# Levelling tool marks by diffusion-controlled dissolution

**Student:** A machined steel chamber part has tool marks repeating every 50 µm. I dissolve metal anodically until a mean thickness $h$ is gone. Why should the marks shrink at all, instead of sinking into the part unchanged?

**Lecturer:** They shrink if diffusion sets the local removal rate, because a crest then dissolves faster than a valley. For a ripple of amplitude $a$ (half the peak-to-valley height) and wavenumber $k=2\pi/\lambda$, under a flat diffusion-layer edge at distance $\delta$ from the mean surface, the claim is

$$a(h)=a_0\exp\left[-k h\coth(k\delta)\right].$$

Here $a_0$ is the amplitude at $h=0$, and the edge follows the receding mean surface, so $\delta$ stays constant.

**Student:** Which species diffuses? Reactant coming in and product going out sound like opposite problems.

**Lecturer:** One scaled field $u$ covers both, with $u=0$ on the metal and $u=1$ at the edge. If a reactant is used up at the surface and has concentration $c_b$ at the edge, then $c=c_b u$. If a dissolved product has concentration $c_s$ at the surface and zero at the edge, then $c=c_s(1-u)$. Let the normal $n$ point from metal into solution. In both cases the metal recedes along its normal at the speed

$$V=K\,\frac{\partial u}{\partial n},\qquad K=\Omega D c_b\ \text{ or }\ \Omega D c_s,$$

where $D$ is the diffusion coefficient and $\Omega$ is the volume of metal removed per mole of the diffusing species. The model treats the steel as one uniform metal, so $K$ is the same everywhere on the surface.

**Student:** And the equation for $u$?

**Lecturer:** We take steady diffusion without convection or migration inside the layer, so $\nabla^2u=0$. The surface is $y=Y(x,t)$, with metal below and solution above. A vertical displacement $dY$ moves the surface by $dY/\sqrt{1+Y_x^2}$ along the normal, where subscripts denote derivatives. Hence

$$Y_t=-V\sqrt{1+Y_x^2}.$$

## First derivation: solve for the field

**Student:** I can do this without a field. The gap above a point is $\delta-a\cos kx$, so the gradient is $1/(\delta-a\cos kx)$. Done.

**Lecturer:** To first order in $a$, your gradient is $(1/\delta)(1+(a/\delta)\cos kx)$. It counts vertical diffusion and leaves out the lateral part. Let us keep both.

At one instant, put $y=0$ at the mean surface, so that $Y=a\cos kx$ and the edge is $y=\delta$. Try

$$u=\frac{y}{\delta}+B\sinh[k(\delta-y)]\cos kx .$$

Each term satisfies Laplace's equation, and $u=1$ at $y=\delta$. On the metal we need $u=0$ at $y=a\cos kx$. Since $B$ is itself of order $a$, the hyperbolic sine may be evaluated at $y=0$:

$$\frac{a}{\delta}\cos kx+B\sinh(k\delta)\cos kx=0
\quad\Rightarrow\quad
B=-\frac{a}{\delta\sinh(k\delta)} .$$

**Student:** You moved the boundary to $y=0$ in one term but not in the other.

**Lecturer:** Both terms are kept to first order. The term $y/\delta$ has a coefficient of order one, so shifting $y$ by $a\cos kx$ changes it at first order. The other term already carries a factor $a$, so the same shift changes it at second order.

Now the speed. With the unit normal written out,

$$\sqrt{1+Y_x^2}\,\frac{\partial u}{\partial n}=u_y-Y_xu_x .$$

Both $Y_x$ and $u_x$ are of order $a$, so their product drops out. The remaining derivative at the surface is

$$u_y=\frac1\delta-Bk\cosh(k\delta)\cos kx
=\frac1\delta\left[1+ak\coth(k\delta)\cos kx\right].$$

At a crest $\cos kx=1$, so the gradient there is above the mean. The surface moves as

$$Y_t=-\frac K\delta\left[1+ak\coth(k\delta)\cos kx\right].$$

The constant part is the mean removal, and the cosine part changes the amplitude:

$$\frac{dh}{dt}=\frac K\delta,\qquad
\frac{da}{dt}=-\frac K\delta\,k\coth(k\delta)\,a .$$

**Student:** I don't know $K$ for my bath.

**Lecturer:** Divide the second rate by the first and $K$ cancels:

$$\frac{da}{dh}=-k\coth(k\delta)\,a .$$

With $k$ and $\delta$ constant, integration from $a_0$ at $h=0$ gives the stated law.

**Student:** So my vertical estimate was wrong?

**Lecturer:** It is the long-wave limit. As $k\delta\to0$, $\coth(k\delta)\to1/(k\delta)$ and the law becomes $a=a_0e^{-h/\delta}$, which is what your gradient gives. As $k\delta\to\infty$, $\coth(k\delta)\to1$ and it becomes $a=a_0e^{-kh}$, where the wavelength sets the depth scale.

## Second derivation: never solve for the field

**Student:** The first route rests on a trial solution. Can you get the law without one?

**Lecturer:** Yes, by Green's second identity. Use fixed laboratory coordinates, with the edge at $y=H$ at the instant considered. The surface $Y(x,t)$ may be any smooth graph of period $\lambda$. Choose a helper function

$$\varphi=\sinh[k(H-y)]\cos kx .$$

It satisfies Laplace's equation and vanishes at the edge. Over one period of the solution layer, with outward normal $\nu$,

$$\oint\left(\varphi\,\frac{\partial u}{\partial\nu}-u\,\frac{\partial\varphi}{\partial\nu}\right)ds=0 .$$

Take the boundary piece by piece.

- **Sides:** the two contributions cancel by periodicity.
- **Edge:** $\varphi=0$ and $u=1$, which leaves $k\int_0^\lambda\cos kx\,dx=0$.
- **Metal surface:** $u=0$ and $\nu=-n$, which leaves $-\int\varphi\,(\partial u/\partial n)\,ds$.

The surface piece must therefore vanish by itself. Since $ds=\sqrt{1+Y_x^2}\,dx$, the law of motion gives $K(\partial u/\partial n)\,ds=-Y_t\,dx$, and so

$$\int_0^\lambda\sinh[k(H-Y)]\cos(kx)\,Y_t\,dx=0 .$$

**Student:** Where did you assume a small ripple?

**Lecturer:** Nowhere yet. This identity holds at finite amplitude. Now write $Y=-h+\eta$, where $\eta$ has zero mean and both $\eta$ and $\eta_t$ are small quantities of first order. Define the amplitude of our ripple by projection:

$$a=\frac2\lambda\int_0^\lambda\eta\cos kx\,dx .$$

The edge lies at $H=\delta-h$, so $H-Y=\delta-\eta$. To first order,

$$\sinh[k(\delta-\eta)]=\sinh(k\delta)-k\eta\cosh(k\delta),
\qquad Y_t=-\frac{dh}{dt}+\eta_t .$$

Insert these. The zeroth-order term contains $\int_0^\lambda\cos kx\,dx$ and vanishes. The first-order terms are

$$\frac\lambda2\left[\sinh(k\delta)\frac{da}{dt}
+k\cosh(k\delta)\,a\,\frac{dh}{dt}\right]=0 .$$

Dividing by $(\lambda/2)\sinh(k\delta)\,dh/dt$ gives

$$\frac{da}{dh}=-k\coth(k\delta)\,a,
\qquad a=a_0\exp[-kh\coth(k\delta)] .$$

**Student:** My marks are not perfect cosines. Do the other harmonics spoil this?

**Lecturer:** Not at first order. The projection removes every other harmonic from both first-order terms. Each harmonic then obeys the law with its own wavenumber in place of $k$.

## What each route assumes

**Student:** Then which assumptions belong to the physics, and which to the method?

**Lecturer:** Both routes share these premises:

- diffusion in the layer is steady, without convection or migration;
- $u$ is constant on the metal and constant at a flat edge;
- removal is proportional to the normal gradient, with the same $K$ along the surface;
- the edge keeps its distance $\delta$ from the mean surface;
- the ripple is small, $ka\coth(k\delta)\ll1$.

The last condition covers two others. Since $\coth(k\delta)>1$, it implies $ka\ll1$. Since $k\coth(k\delta)>1/\delta$, it implies $a\ll\delta$.

The first route also assumes a cosine surface and a field that can be expanded about the mean plane. In return it gives the local removal rate and the mean rate $K/\delta$.

The second route assumes a smooth periodic surface on which Green's identity applies. It uses smallness in its last step and needs no formula for $u$. In return it gives an identity for finite ripples, but it does not supply the mean rate.

**Student:** Suppose the edge stays put while the metal recedes. Does the exponential survive?

**Lecturer:** No. The distance then grows as $\delta_0+h$, where $\delta_0$ is its initial value. Both routes give the same differential equation with this distance inserted:

$$\frac{da}{dh}=-k\coth[k(\delta_0+h)]\,a
\quad\Rightarrow\quad
a=a_0\,\frac{\sinh(k\delta_0)}{\sinh[k(\delta_0+h)]} .$$

For long waves, with $k(\delta_0+h)\ll1$, this becomes $a_0\delta_0/(\delta_0+h)$. The exponential has turned into a slower algebraic decay.

## The chamber part

**Student:** Put in my tool marks. How much metal must go to make them ten times shallower?

**Lecturer:** Read the 50 µm as the spacing of the marks. For a model part, take an assumed layer thickness $\delta$ of 20 µm and an assumed initial amplitude of 0.5 µm. Then $k\delta$ is 2.51, and the smallness parameter $ka_0\coth(k\delta)$ is 0.0637. Setting $a/a_0=1/10$ gives

$$h_{10}=\frac{\ln 10}{k\coth(k\delta)} ,$$

which is 18.1 µm.

**Student:** Could I have used the simpler $e^{-h/\delta}$?

**Lecturer:** That would ask for $\delta\ln10$, or 46.1 µm, more than twice the removal needed. The long-wave form does not suit these marks.

**Student:** What if the part also has a gentle waviness?

**Lecturer:** Give it an assumed wavelength of 2 mm and the same initial amplitude. Its tenfold reduction takes 46.0 µm, which agrees with the long-wave form to within one per cent. After the removal that levels the tool marks tenfold, a fraction 0.404 of the waviness remains.

Wavelength $\lambda$ is varied in the plot of $h_{10}$ below, with $\delta$ held at 20 µm and the ripple taken small enough for the law to hold. The full result follows the short-wave limit $(\ln 10)/k$ at small $\lambda$ and levels off at the long-wave limit $\delta\ln 10$. Your tool marks lie close to the first limit, the waviness close to the second.

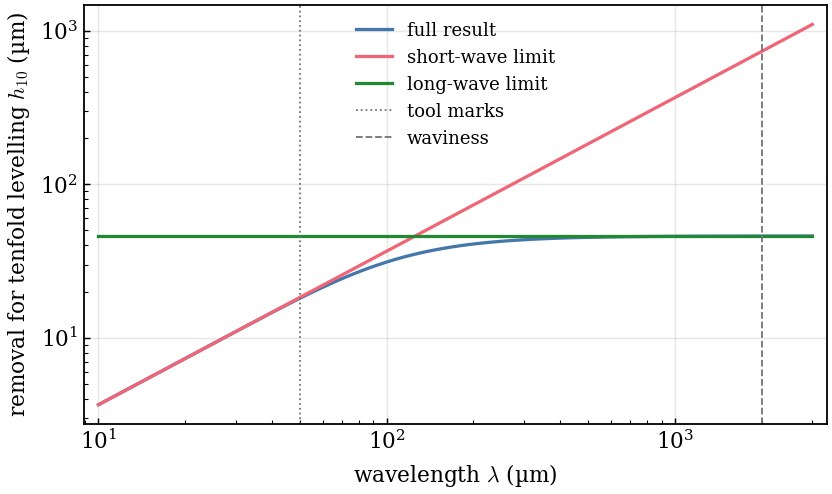

**Student:** And with the edge fixed in space?

**Lecturer:** Start it at the same 20 µm and remove each ripple's own $h_{10}$. The remaining fraction is 0.102 for the tool marks and 0.301 for the waviness, instead of one tenth for both. In this model, levelling the waviness therefore depends strongly on whether the diffusion layer follows the metal.